\section*{Uniform-field avalanche gain and breakdown width: limits and scaling}

\subsection*{Premises and main result}

A multiplication layer occupies $0<x<W$ and carries a uniform field. Electrons drift towards $+x$ and holes towards $-x$. Per unit path, an electron creates on average $a$ electron--hole pairs and a hole creates $b$. The premises are:
\begin{itemize}
\item $a>0$ and $b\ge 0$ depend on the local field alone, so both are constant in the layer;
\item the current is steady, and recombination and thermal generation in the layer are left out;
\item electrons enter at $x=0$, and no holes enter at $x=W$.
\end{itemize}
The gain $M$ is the total current divided by the electron current injected at $x=0$. With
\begin{equation}
w=aW,\qquad k=\frac{b}{a},
\label{groups}
\end{equation}
the gain for $k\neq 1$ is
\begin{equation}
M(w,k)=\frac{1-k}{e^{-(1-k)w}-k},\qquad 0\le w<w_b(k),
\label{gain}
\end{equation}
and for $k>0$ it diverges at the breakdown width
\begin{equation}
W_b=\frac{w_b(k)}{a},\qquad w_b(k)=\frac{\ln(1/k)}{1-k}.
\label{breakdown}
\end{equation}
At $k=1$ both expressions take their limits, $M=1/(1-w)$ and $w_b=1$. At $k=0$ the gain is $M=e^{w}$, which is finite at every finite width.

\subsection*{Dimensional analysis}

The gain is a pure number that depends on $a$, $b$ and $W$. These three quantities contain one dimension, length, so two independent groups remain, and (\ref{groups}) is a choice of them. The replacement $(a,b,W)\to(\lambda a,\lambda b,W/\lambda)$ leaves $M$ unchanged for every $\lambda>0$. At fixed $k$ the breakdown width therefore scales as $1/a$.

Written with the original coefficients,
\begin{equation}
W_b=\frac{\ln(a/b)}{a-b},
\label{symmetric}
\end{equation}
which is unchanged when $a$ and $b$ are exchanged. Electron-led and hole-led layers with exchanged coefficients break down at the same width.

\subsection*{Growth law}

At fixed $k$ the gain obeys
\begin{equation}
\frac{dM}{dw}=M\left[1+k(M-1)\right],\qquad M(0,k)=1.
\label{growth}
\end{equation}
The bracket has the value 1 when holes do not ionise. The term $k(M-1)$ is the contribution of hole feedback to the relative growth rate. A small relative change of $W$ at fixed field is multiplied in the gain by
\begin{equation}
S=\frac{d\ln M}{d\ln W}=w\left[1+k(M-1)\right].
\label{sensitivity}
\end{equation}

\subsection*{Limiting regimes}

\textbf{Thin layer,} $w\to0$ at fixed $k$:
\begin{equation}
M=1+w+\frac{1+k}{2}\,w^2+O(w^3).
\label{thin}
\end{equation}
The hole coefficient first enters at second order.

\textbf{Approach to breakdown,} $\delta=w_b-w\to0^+$ at fixed $k>0$:
\begin{equation}
M=\frac{1}{k\delta}-\frac{1-k}{2k}+O(\delta).
\label{pole}
\end{equation}

\textbf{Weak hole ionisation,} $k\to0$ at fixed $w$:
\begin{equation}
M=e^{w}\left[1+k\left(e^{w}-1-w\right)+O(k^2)\right],
\label{smallk}
\end{equation}
\begin{equation}
w_b=\ln(1/k)\left[1+k+O(k^2)\right].
\label{smallkb}
\end{equation}
The breakdown width grows logarithmically: to leading order, each tenfold reduction of $k$ at fixed $a$ adds $(\ln 10)/a$ to $W_b$.

\textbf{Nearly equal coefficients,} $\varepsilon=1-k\to0$ at fixed $w<1$:
\begin{equation}
M=\frac{1}{1-w}-\frac{\varepsilon w^2}{2(1-w)^2}+O(\varepsilon^2),
\qquad
w_b=1+\frac{\varepsilon}{2}+O(\varepsilon^2).
\label{equal}
\end{equation}

\textbf{Dominant hole ionisation,} $k\to\infty$ at fixed $\eta=kw=bW$:
\begin{equation}
M=1+\frac{e^{\eta}-1}{k}+O(k^{-2}),
\qquad
w_b=\frac{\ln k}{k}\left[1+\frac1k+O(k^{-2})\right].
\label{largek}
\end{equation}

\textbf{Thick layer,} $w\to\infty$. A finite steady gain then requires $k<k_c(w)$, where
\begin{equation}
k_c=-\frac{W_0(-we^{-w})}{w}
=e^{-w}\left[1+we^{-w}+O(w^2e^{-2w})\right],
\label{kc}
\end{equation}
and $W_0$ is the principal branch of the Lambert function. The first equality holds for every $w>1$.

\subsection*{Crossovers}

Two conventions mark the crossovers. The first is equality of the linear and quadratic terms in (\ref{thin}), which gives
\begin{equation}
w_1=\frac{2}{1+k}.
\label{wone}
\end{equation}
The second is equality of the two terms in the bracket of (\ref{growth}), where feedback has doubled the relative growth rate. It gives
\begin{equation}
M_x=1+\frac1k,\qquad
w_x=\frac{1}{1-k}\ln\frac{1+k}{2k}.
\label{wx}
\end{equation}
As $k\to0$, $w_1$ tends to 2 and $w_x$ grows without bound. An exponential range then opens between them, with $M$ close to $e^w$ where $ke^w\ll1$. The distance from the feedback crossover to breakdown stays finite:
\begin{equation}
w_b-w_x=\frac{1}{1-k}\ln\frac{2}{1+k}\;\longrightarrow\;\ln2
\qquad(k\to0).
\label{distance}
\end{equation}
The marks $w_1$ and $w_x$ coincide at $k=$ 0.113.

How does the range between the end of linear growth and the feedback crossover open as $k$ falls? The plot shows the reduced widths $w_1$, $w_x$ and $w_b$, which depend on $k$ alone. To the left of the crossing of $w_1$ and $w_x$ the gap between these two widens steadily, while $w_x$ follows $w_b$ at a nearly constant distance at small $k$.

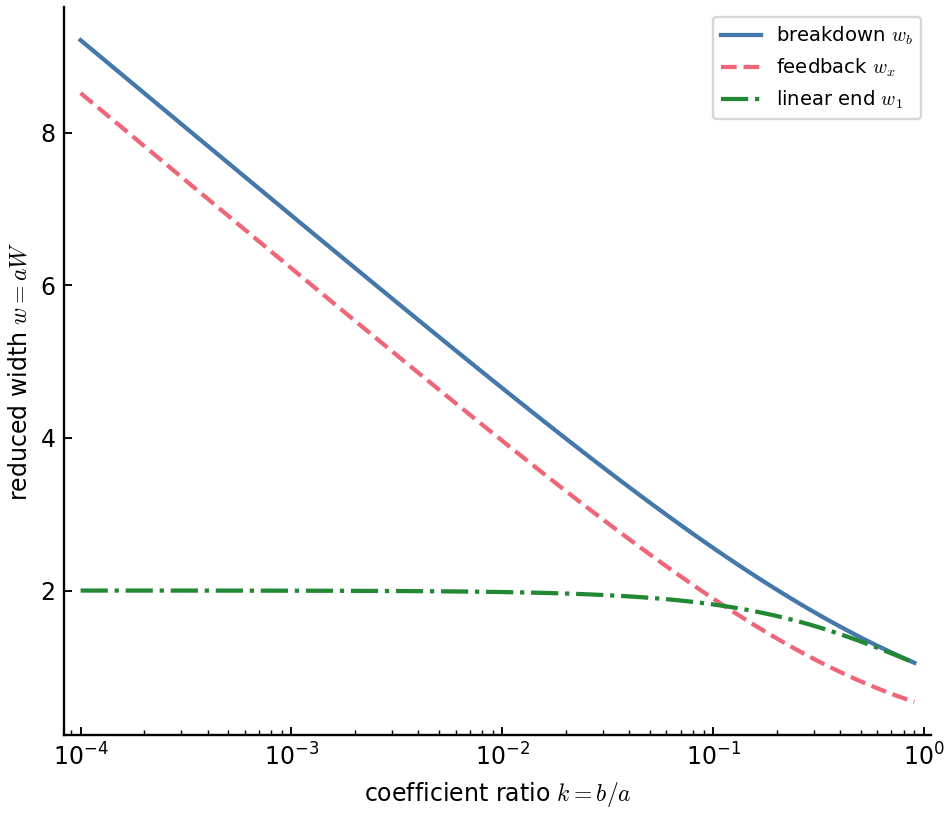

At fixed large $w$, the feedback crossover is reached at
\begin{equation}
k_x=\frac{e^{-w}}{2}\left[1+\frac{1+w}{2}e^{-w}+O(w^2e^{-2w})\right].
\label{kx}
\end{equation}
To leading order it lies at half the value $k_c$ that causes breakdown.

For nearly equal coefficients with $\varepsilon>0$, the correction in (\ref{equal}) equals the leading term in size when $1-w=\varepsilon w^2/2$, hence at $1-w=\varepsilon/2+O(\varepsilon^2)$. Closer to $w=1$ the form to use is (\ref{pole}), whose pole lies at the shifted position $w_b$.

\subsection*{Numbers for a model HgCdTe diode}

Consider a model of an electron-multiplying HgCdTe diode with assumed values $a=$ 1.5 $\mu$m$^{-1}$, $k=$ 0.0001 and $W=$ 4 $\mu$m. The results below belong to this model. Its reduced width is $w=$ 6.

Without hole ionisation the gain would be 403. Equation (\ref{gain}) gives $M=$ 420, and the first-order formula (\ref{smallk}) gives 419. The characteristic widths are
\begin{itemize}
\item end of the linear range: $w_1/a=$ 1.33 $\mu$m;
\item feedback crossover: $w_x/a=$ 5.68 $\mu$m, where the gain is 10001;
\item breakdown: $W_b=$ 6.14 $\mu$m.
\end{itemize}
The layer thus lies in the exponential range. Its sensitivity is $S=$ 6.25: to first order, a 1\% increase of width at fixed field raises the gain by 6.25\%.

Keeping $a$ and $W$ and assuming other values of $k$ gives the following table.

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $M$ & $M_x=1+1/k$ & $W_b$ ($\mu$m)\\
\hline
0.0001 & 420 & 10001 & 6.14\\
0.0005 & 503 & 2001 & 5.07\\
0.001 & 669 & 1001 & 4.61\\
0.002 & 1962 & 501 & 4.15\\
\hline
\end{tabular}
\end{center}

The first three rows lie below the feedback crossover and the last lies above it. At this width the crossover occurs at $k_x=$ 0.00125 and breakdown at $k_c=$ 0.00252.

For a prescribed gain, inversion of (\ref{gain}) gives
\begin{equation}
W=\frac{1}{a(1-k)}\ln\frac{M}{1-k+kM}.
\label{inverse}
\end{equation}
With the first value of $k$, a gain of 1000 requires 4.54 $\mu$m. With $k=0$ it would require 4.61 $\mu$m.

\subsection*{Proofs}

\textbf{Gain and breakdown.} Let $F_n(x)$ and $F_p(x)$ be the magnitudes of the electron and hole fluxes. Each ionisation adds one carrier of each kind, so
\begin{equation}
\frac{dF_n}{dx}=aF_n+bF_p=-\frac{dF_p}{dx}.
\label{fluxes}
\end{equation}
The sum $F=F_n+F_p$ is constant. Elimination of $F_n$ gives
\begin{equation}
\frac{d}{dx}\left[F_pe^{-(a-b)x}\right]=-aFe^{-(a-b)x}.
\label{holeflux}
\end{equation}
Integrate from 0 to $W$ with $F_p(W)=0$ and $F_p(0)=F-F_n(0)$. Since $M=F/F_n(0)$, division by $F$ and the substitution $t=ax$ yield
\begin{equation}
\frac1M=1-\int_0^{w}e^{-(1-k)t}\,dt.
\label{integral}
\end{equation}
For $k\ne1$ the integral is $[1-e^{-(1-k)w}]/(1-k)$, which proves (\ref{gain}). The right side of (\ref{integral}) starts at 1 and decreases strictly with $w$. For $k>0$ it vanishes where $e^{-(1-k)w}=k$, which is (\ref{breakdown}). At that width no steady solution with positive injection exists, and beyond it the formal solution has negative total flux. For $k=0$ the right side is $e^{-w}>0$.

\textbf{Growth law and thin layer.} Differentiation of (\ref{integral}) gives $dM/dw=M^2e^{-(1-k)w}$. By (\ref{gain}), $e^{-(1-k)w}=k+(1-k)/M$, and (\ref{growth}) follows. At $w=0$ it gives a first derivative of 1. Differentiated once more, it gives a second derivative of $1+k$, hence (\ref{thin}).

\textbf{Pole.} With $w=w_b-\delta$ one has $e^{-(1-k)w}=ke^{(1-k)\delta}$, so
\begin{equation}
M=\frac{1-k}{k\left[e^{(1-k)\delta}-1\right]}.
\label{poleproof}
\end{equation}
The series $y/(e^y-1)=1-y/2+O(y^2)$ with $y=(1-k)\delta$ gives (\ref{pole}).

\textbf{Limits in $k$.} For small $k$, expand the integrand of (\ref{integral}) as $e^{-t}(1+kt)$ to first order. Then
\begin{equation}
\frac1M=e^{-w}-k\left[1-(1+w)e^{-w}\right]+O(k^2),
\label{smallproof}
\end{equation}
whose reciprocal is (\ref{smallk}). For small $\varepsilon$ the integrand is $1-\varepsilon t+O(\varepsilon^2)$, so $1/M=1-w+\varepsilon w^2/2+O(\varepsilon^2)$, whose reciprocal is the first part of (\ref{equal}). For large $k$, put $t=u/k$; the integral becomes
\begin{equation}
\frac1k\int_0^{\eta}e^{u-u/k}\,du=\frac{e^\eta-1}{k}+O(k^{-2}),
\label{largeproof}
\end{equation}
which gives the first part of (\ref{largek}). The expansions of $w_b$ follow from the geometric series for $1/(1-k)$ at small $k$, from $-\ln(1-\varepsilon)=\varepsilon+\varepsilon^2/2+O(\varepsilon^3)$ near $k=1$, and from the geometric series in $1/k$ at large $k$.

\textbf{Crossovers and critical ratio.} Solving (\ref{gain}) for $w$ gives (\ref{inverse}). Inserting $M=1+1/k$ gives $w_x$, and subtraction from $w_b$ gives (\ref{distance}). The breakdown condition $k=e^{-(1-k)w}$ can be written
\begin{equation}
(-wk)e^{-wk}=-we^{-w}.
\label{lambertproof}
\end{equation}
For $w>1$ the principal branch gives the root with $k<1$, and the other real branch gives $k=1$, the removable point of (\ref{gain}). This proves the first equality in (\ref{kc}). With $k=ze^{-w}$ the condition reads $z=\exp(wze^{-w})$, and one iteration from $z=1$ gives the expansion. The crossover condition $2ke^{(1-k)w}=1+k$ becomes
\begin{equation}
z=\frac12\left(1+ze^{-w}\right)\exp\left(wze^{-w}\right),
\label{kxproof}
\end{equation}
and one iteration from $z=1/2$ gives (\ref{kx}).